Inferring junction radius and source depth from collected charge

Problem

A small silicon photodiode has an isolated circular junction of unknown radius a at the surface of a thick substrate. A light pulse releases carriers at one point, at unknown depth z. The source is moved sideways at fixed depth, and r is its lateral distance from the junction axis. The collected charge, divided by the generated charge, gives the fraction P. The following data are made up for this exercise and rounded as readings are:

r₀ = 0: P₀ = 35.6 %
r₁ = 10 µm: P₁ = 24.6 %
r₂ = 20 µm: P₂ = 14.8 %

Standard uncertainties, all independent of one another:
– each reading: 0.2 percentage points, rounding included;
– generated charge, common to all readings: 2 % of its value;
– length scale of the stage, common to all offsets: 0.5 % of its value.

Find a and z from the first two readings, with their uncertainties. Test the model with the third.

Premises

– The substrate fills the half-space z ≥ 0, with z counted downward from the surface.
– Minority carriers diffuse independently and isotropically, without drift or recombination.
– The junction is a flat disc r ≤ a at z = 0 that collects every carrier reaching it. The rest of the surface reflects.
– Each collected carrier contributes one elementary charge. The signal is integrated until collection is complete.

P is then the probability that a carrier starting at (r, z) ever reaches the disc.

Step 1. Collection probability

Draw a small sphere around the starting point, inside the silicon. The carrier first leaves it at a point distributed uniformly over its surface. P at the centre is therefore the mean of P over the sphere, so

∇²P = 0.

Boundary conditions: P = 1 on the disc, ∂P/∂z = 0 on the surface outside it, P → 0 at infinity.

Use oblate spheroidal coordinates ζ ≥ 0, 0 ≤ ξ ≤ 1:

r = a √[(1 + ζ²)(1 − ξ²)], z = a ζ ξ.

The disc is ζ = 0. The reflecting surface is ξ = 0, where the normal derivative is proportional to ∂P/∂ξ. A function of ζ alone thus meets the reflecting condition. For such a function Laplace's equation reads

d/dζ [(1 + ζ²) dP/dζ] = 0.

With P = 1 at ζ = 0 and P → 0 for ζ → ∞,

P = 1 − (2/π) arctan ζ.

This solution is unique. Continue two solutions evenly through the plane z = 0. Their difference is harmonic outside the disc and vanishes on the disc and at infinity, so it is zero by the maximum principle.

To return to r and z, define

s₁ = √[(r − a)² + z²], s₂ = √[(r + a)² + z²].

Substitution gives s₁,₂ = a[√(1 + ζ²) ∓ √(1 − ξ²)], hence s₁ + s₂ = 2a √(1 + ζ²). Put θ = πP/2. Then cot θ = ζ and sin θ = 1/√(1 + ζ²), so

P = (2/π) arcsin[2a/(s₁ + s₂)].

On the axis: P = (2/π) arctan(a/z).
Far away, with R = √(r² + z²) → ∞: s₁ + s₂ → 2R and P → 2a/(πR).

Step 2. Inversion

Eliminate ξ from the coordinate equations: r²/(1 + ζ²) + z²/ζ² = a². In terms of θ,

r² sin²θ + z² tan²θ = a².

This is linear in the unknowns a² and z². Write θᵢ = πPᵢ/2, t₀ = tan θ₀, t₁ = tan θ₁. The two readings give

a² = z² t₀²,
a² = r₁² sin²θ₁ + z² t₁².

Subtract, with Δ = t₀² − t₁²:

z = r₁ sin θ₁ / √Δ, a = z t₀.

Since P₀ > P₁, Δ is positive and there is one positive pair (a, z). The data give

t₀ = 0.6258, t₁ = 0.4069, Δ = 0.2261,
a = 4.96 µm, z = 7.93 µm.

Step 3. How errors carry through

To first order in the errors, take logarithms:

ln z = ln r₁ + ln sin θ₁ − ½ ln Δ,
ln a = ln z + ln t₀.

Differentiate, using dt/dθ = 1 + t²:

δ ln z = Z₀ δθ₀ + Z₁ δθ₁ + δ ln r₁,
δ ln a = A₀ δθ₀ + A₁ δθ₁ + δ ln r₁,

Z₀ = −t₀(1 + t₀²)/Δ = −3.85,
A₀ = −t₁²(1 + t₀²)/(t₀Δ) = −1.63,
Z₁ = A₁ = (t₀² + t₁⁴)/(t₁Δ) = 4.55.

(a) Readings. A reading uncertainty u gives u(θ) = πu/2. The two readings are independent, so their squares add:

u(ln z) = (πu/2) √(Z₀² + Z₁²) = 1.87 %,
u(ln a) = (πu/2) √(A₀² + A₁²) = 1.52 %.

(b) Generated charge. Let its assigned value be too large by a relative error ε. Both fractions come out too small together, with δθᵢ = −εθᵢ. The contributions must be added with their signs before squaring:

δ ln z = −ε(Z₀θ₀ + Z₁θ₁) = 0.394 ε,
δ ln a = −ε(A₀θ₀ + A₁θ₁) = −0.850 ε.

An overestimated charge makes the junction appear too small and the source too deep. The contributions are 0.787 % for z and 1.70 % for a.

(c) Stage scale. P depends on ratios of lengths alone, so a and z take over the relative error of the stage: 0.5 % each.

The three sources are independent, and their squares add:

a = 4.96 ± 0.12 µm,
z = 7.93 ± 0.17 µm.

For a the generated charge contributes more than the readings; for z the readings contribute more.

The errors of a and z are correlated, so the uncertainty of a/z does not follow from these two intervals. From a/z = t₀,

δ ln(a/z) = (1 + t₀²) δθ₀/t₀ = 2 δθ₀/sin 2θ₀.

The stage error has cancelled. Reading and charge errors together give

a/z = 0.626 ± 0.016.

Step 4. Test with the third reading

Insert the inferred a and z at r₂:

predicted P₂ = 14.75 %, measured P₂ = 14.8 %.

The difference is 0.05 percentage points, smaller than the uncertainty u of the reading. The error of the third reading is independent of everything else in the difference, so the variance of the difference is at least u². The difference therefore lies within its own standard uncertainty, and the third reading is consistent with the model.

P is plotted against the lateral distance r, with the radius and depth held at the inferred values a = 4.96 µm and z = 7.93 µm. The curve passes through the first two readings by construction; the third, which played no part in finding a and z, falls on it to within the reading uncertainty.

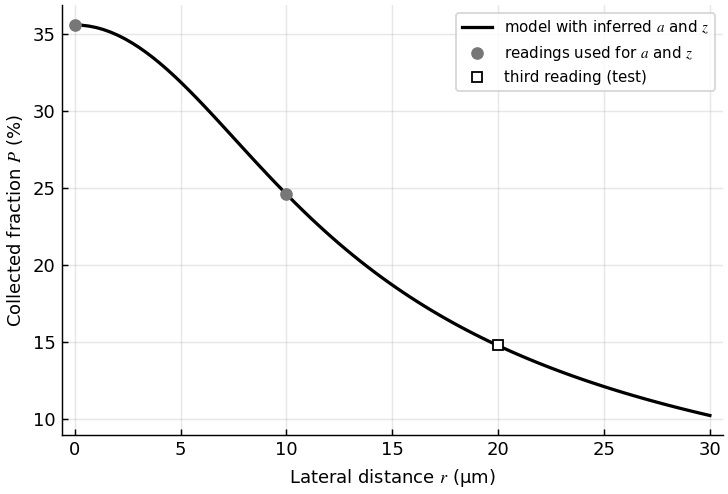

Result

Under the stated premises the readings give a junction radius of 4.96 µm and a source depth of 7.93 µm.